Zerbst relation for the deep-depletion transient

Student: The gate voltage is held fixed after the step, yet the capacitance keeps drifting. What is left to change?

Lecturer: The electron charge at the oxide interface. Take a p-type silicon capacitor in which the step has made the depletion region wider than its final width. Thermal generation supplies electrons to the interface, and the depletion region shrinks as they arrive. We want to turn that shrinkage, read from the capacitance, into a measure of the generation rate.

Student: Then state what you assume, so that I know where to attack.

Lecturer: Here are the conventions. The elementary charge q is positive, and all charges and capacitances are per unit area. The coordinate x starts at the oxide interface and points into the silicon, whose permittivity is ε_s. The premises are these.

(a) The acceptor density N_A is uniform. The charge density is −qN_A for 0 < x < W and zero for x > W. The electrons at the interface form a thin sheet of charge −Q_n, with Q_n ≥ 0.

(b) The oxide has capacitance C_ox and passes no current. The work-function difference, the interface dipoles and all fixed and trapped charges stay constant, so they enter through a constant flat-band voltage V_FB.

(c) The gate voltage V_G is constant after the step, and no voltage drops across the neutral silicon. I write V = V_G − V_FB.

(d) The capacitance C is measured with a small signal so fast that Q_n stays fixed during a period, while the holes at the depletion edge follow it.

(e) Electrons are generated at the net rate n_i/τ_g per unit volume in a layer of thickness W − W_F, where W_F is the final depletion width. All of them reach the interface sheet, and there is no other source. The temperature is constant, so n_i and τ_g are constant.

Student: I will come back to (e). First, how does V divide between oxide and silicon?

Lecturer: By Gauss's law, the field in the silicon is qN_A(W − x)/ε_s, because it vanishes at the depletion edge. Integrating it from 0 to W gives the band bending in volts:

φ_s = qN_A W²/(2ε_s).

The thin electron sheet adds no potential drop of its own. The gate charge, counted from flat band, balances all the charge in the silicon:

Q_G = qN_A W + Q_n.

The oxide voltage counted from flat band is Q_G/C_ox. Hence

V = (qN_A W + Q_n)/C_ox + qN_A W²/(2ε_s).   (1)

Student: You measure C, not W. With an electron sheet sitting at the interface, why should C tell you W at all?

Lecturer: Because of premise (d). During the small signal, Q_n is fixed and W alone varies, so

dQ_G = qN_A dW,
dV = qN_A dW/C_ox + qN_A W dW/ε_s.

The gate voltage varies here by the small test signal; its slow average is what premise (c) holds constant. Dividing dV by dQ_G gives

1/C = 1/C_ox + W/ε_s.   (2)

Q_n has dropped out. Define the ratio u = C_ox/C. Then (2) reads

u = 1 + C_ox W/ε_s, or W = (ε_s/C_ox)(u − 1).   (3)

Student: Fine. But the relation I have seen contains the square of C_ox/C. That looks like a trick to make a plot straight.

Lecturer: The square comes from the voltage balance. Insert (3) into (1). The two terms that contain W become

(qN_A ε_s/C_ox²)[(u − 1) + (u − 1)²/2].

The bracket equals (u² − 1)/2, since the linear terms in u cancel. So

V = Q_n/C_ox + [qN_A ε_s/(2C_ox²)](u² − 1).   (4)

At fixed V, u² is a linear function of Q_n. Differentiate (4) with respect to time, with dV/dt = 0:

−d(u²)/dt = [2C_ox/(qN_A ε_s)] dQ_n/dt.   (5)

The square therefore converts the capacitance record directly into the rate at which electrons arrive.

Student: Here is my objection. Each generated pair also contains a hole. The hole goes to the depletion edge and neutralises an acceptor there. Why not equate the generation rate to −N_A dW/dt and skip the voltage balance?

Lecturer: Because part of the hole flow leaves through the back contact. From (3), du/dt = (C_ox/ε_s) dW/dt. Put this into (5), using d(u²)/dt = 2u du/dt:

−qN_A dW/dt = (1/u) dQ_n/dt = (C/C_ox) dQ_n/dt.

This is the part of the hole flow that narrows the depletion region. The gate charge changes at the rate

dQ_G/dt = qN_A dW/dt + dQ_n/dt = (1 − C/C_ox) dQ_n/dt.

The same current leaves the silicon at the back contact, as overall neutrality requires. The two parts add up to dQ_n/dt, so every hole is accounted for. Your shortcut would omit the factor C/C_ox.

Student: Accepted. Now premise (e). Where does n_i/τ_g come from?

Lecturer: From the Shockley-Read-Hall rate for one trap level. With electron density n and hole density p, the net recombination rate is

U = (np − n_i²)/[τ_p(n + n_1) + τ_n(p + p_1)], with n_1 p_1 = n_i².

Here τ_p and τ_n are the capture lifetimes, and n_1 and p_1 are the carrier densities when the Fermi level lies at the trap level. In the generating layer we set n = p = 0. Then

U = −n_i²/(τ_p n_1 + τ_n p_1) = −n_i/τ_g,
τ_g = (τ_p n_1 + τ_n p_1)/n_i.

The minus sign means net generation. This defines the generation lifetime τ_g.

Student: And the thickness W − W_F? If the carriers are swept out of the whole depletion region, I would use W.

Lecturer: Suppose we did. At W = W_F the rate would still be positive, Q_n would keep growing, and by (5) u would keep falling. That contradicts the meaning of W_F as the final width. The generating thickness must vanish there.

Student: Many functions vanish at W_F. Why this one?

Lecturer: Stationarity does not select it. The linear form W − W_F is a premise of the model, equivalent to treating a layer of constant thickness W_F as inactive. With it,

dQ_n/dt = q n_i(W − W_F)/τ_g.   (6)

Now let C_F be the final high-frequency capacitance and u_F = C_ox/C_F. Equation (3) holds at the final width too, so subtraction gives

W − W_F = (ε_s/C_ox)(u − u_F).   (7)

Insert (7) into (6), and the result into (5). The factors q, ε_s and C_ox outside the ratios cancel:

−d[(C_ox/C)²]/dt = [2n_i/(N_A τ_g)](C_ox/C − C_ox/C_F).   (8)

This is the Zerbst relation.

Student: Check the sign for me.

Lecturer: In deep depletion W > W_F, so C < C_F and the bracket on the right is positive. The square (C_ox/C)² must then fall, which means that C rises towards C_F. That agrees with a shrinking depletion region.

Student: I have also seen C_F/C − 1 on the right. Is that a different result?

Lecturer: It is the same one, because

C_ox/C − C_ox/C_F = (C_ox/C_F)(C_F/C − 1).

But the slope depends on the choice of axis. Plotted against C_ox/C − C_ox/C_F, the left side of (8) is a straight line through the origin with slope 2n_i/(N_A τ_g). Plotted against C_F/C − 1, the slope is larger by the factor C_ox/C_F.

Student: So the slope gives me τ_g?

Lecturer: It gives the ratio n_i/τ_g once N_A is known. To extract τ_g you must supply n_i separately.

Student: Suppose the interface also generates electrons, at a constant rate during part of the record. Does that spoil the slope?

Lecturer: Relax premise (e) for that interval and add q n_i s to (6), where s is a constant generation velocity. By (5), the right side of (8) gains the constant 2n_i s C_ox/(N_A ε_s). The line moves up and its slope is unchanged. For what follows I return to premise (e), with s = 0.

Student: Can I get the duration of the transient as well?

Lecturer: Yes. Since d(u²)/dt = 2u du/dt, equation (8) becomes

dt = −(N_A τ_g/n_i) [u/(u − u_F)] du.

Write u/(u − u_F) = 1 + u_F/(u − u_F) and integrate from the initial value u_0 at t = 0:

t = (N_A τ_g/n_i){u_0 − u + u_F ln[(u_0 − u_F)/(u − u_F)]}.   (9)

The logarithm grows without bound as u approaches u_F, so the model approaches its final state asymptotically. A duration therefore needs a stated end point. Let it be the moment when u − u_F has fallen to a fraction f of its initial value. Then

t_f = (N_A τ_g/n_i)[(1 − f)(u_0 − u_F) + u_F ln(1/f)].   (10)

Student: And u_0?

Lecturer: Let the step leave no electrons at the interface at t = 0. Equation (4) with Q_n = 0 gives

u_0 = √[1 + 2C_ox² V/(qN_A ε_s)].   (11)

Student: Then put in numbers for a gettered wafer with a generation lifetime of 5 ms.

Lecturer: Let the wafer be at 300 K with N_A = 10¹⁵ cm⁻³, under an oxide 100 nm thick, and let V = 5 V. The relative permittivity of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). The model also needs three assumed parameters: an intrinsic density n_i = 10¹⁰ cm⁻³, an oxide relative permittivity of 4, and a final band bending of 0.7 V.

The oxide capacitance is its permittivity divided by its thickness. Equation (11) then gives C_ox/C = 8.75 at the start, and (3) gives an initial depletion width of 2.27 µm.

The final width follows from the band bending φ_F as W_F = √[2ε_s φ_F/(qN_A)] = 0.951 µm. By (3), C_ox/C_F = 4.25. This is below the starting value, so the step does produce deep depletion.

The slope of the Zerbst line is 2n_i/(N_A τ_g) = 0.00400 s⁻¹. Multiplied by the initial difference u_0 − u_F, it gives an initial rate −d[(C_ox/C)²]/dt = 0.0180 s⁻¹.

Student: That lifetime is in milliseconds. Is the transient over in milliseconds too?

Lecturer: No. The time scale in (9) is N_A τ_g/n_i = 500 s, because the lifetime is multiplied by N_A/n_i. For f = 0.1, equation (10) gives t_f = 6920 s. This duration belongs to the model with the assumed parameters just listed.

Equation (9), solved for u at each time t, gives the capacitance record C/C_ox = 1/u, plotted here for τ_g = 5 ms, N_A = 10¹⁵ cm⁻³, an oxide 100 nm thick, V = 5 V and the same assumed parameters. The capacitance rises from 0.114 C_ox and levels off towards its final value of 0.235 C_ox. At t_f it is still visibly below that value, because the end point was set at f = 0.1.

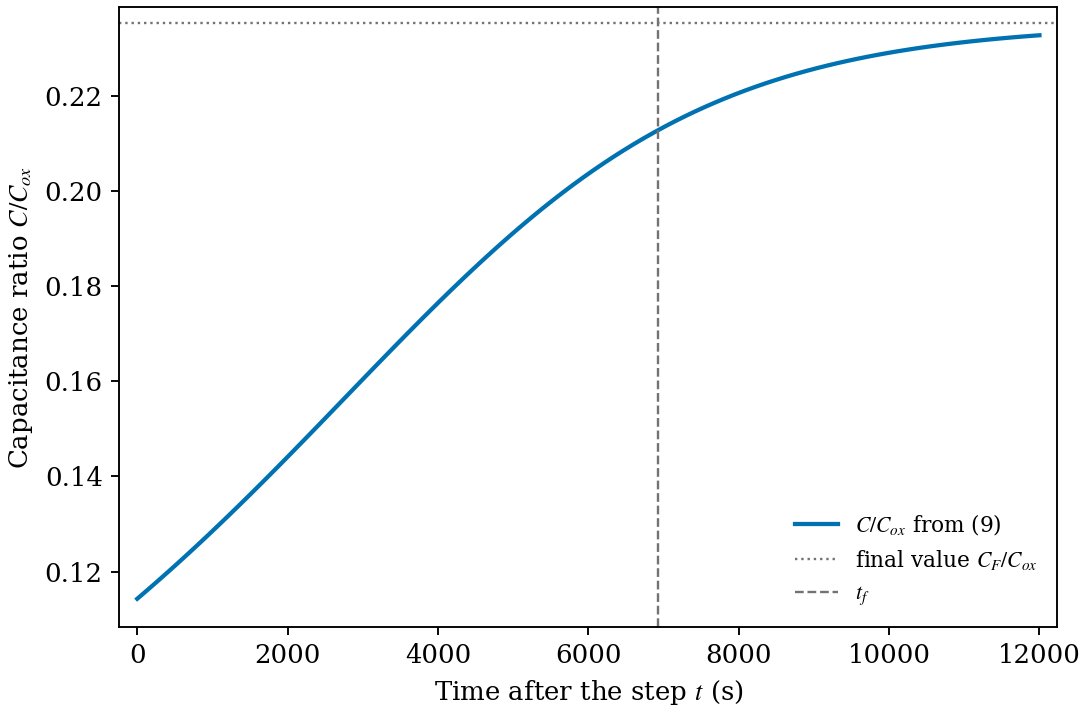

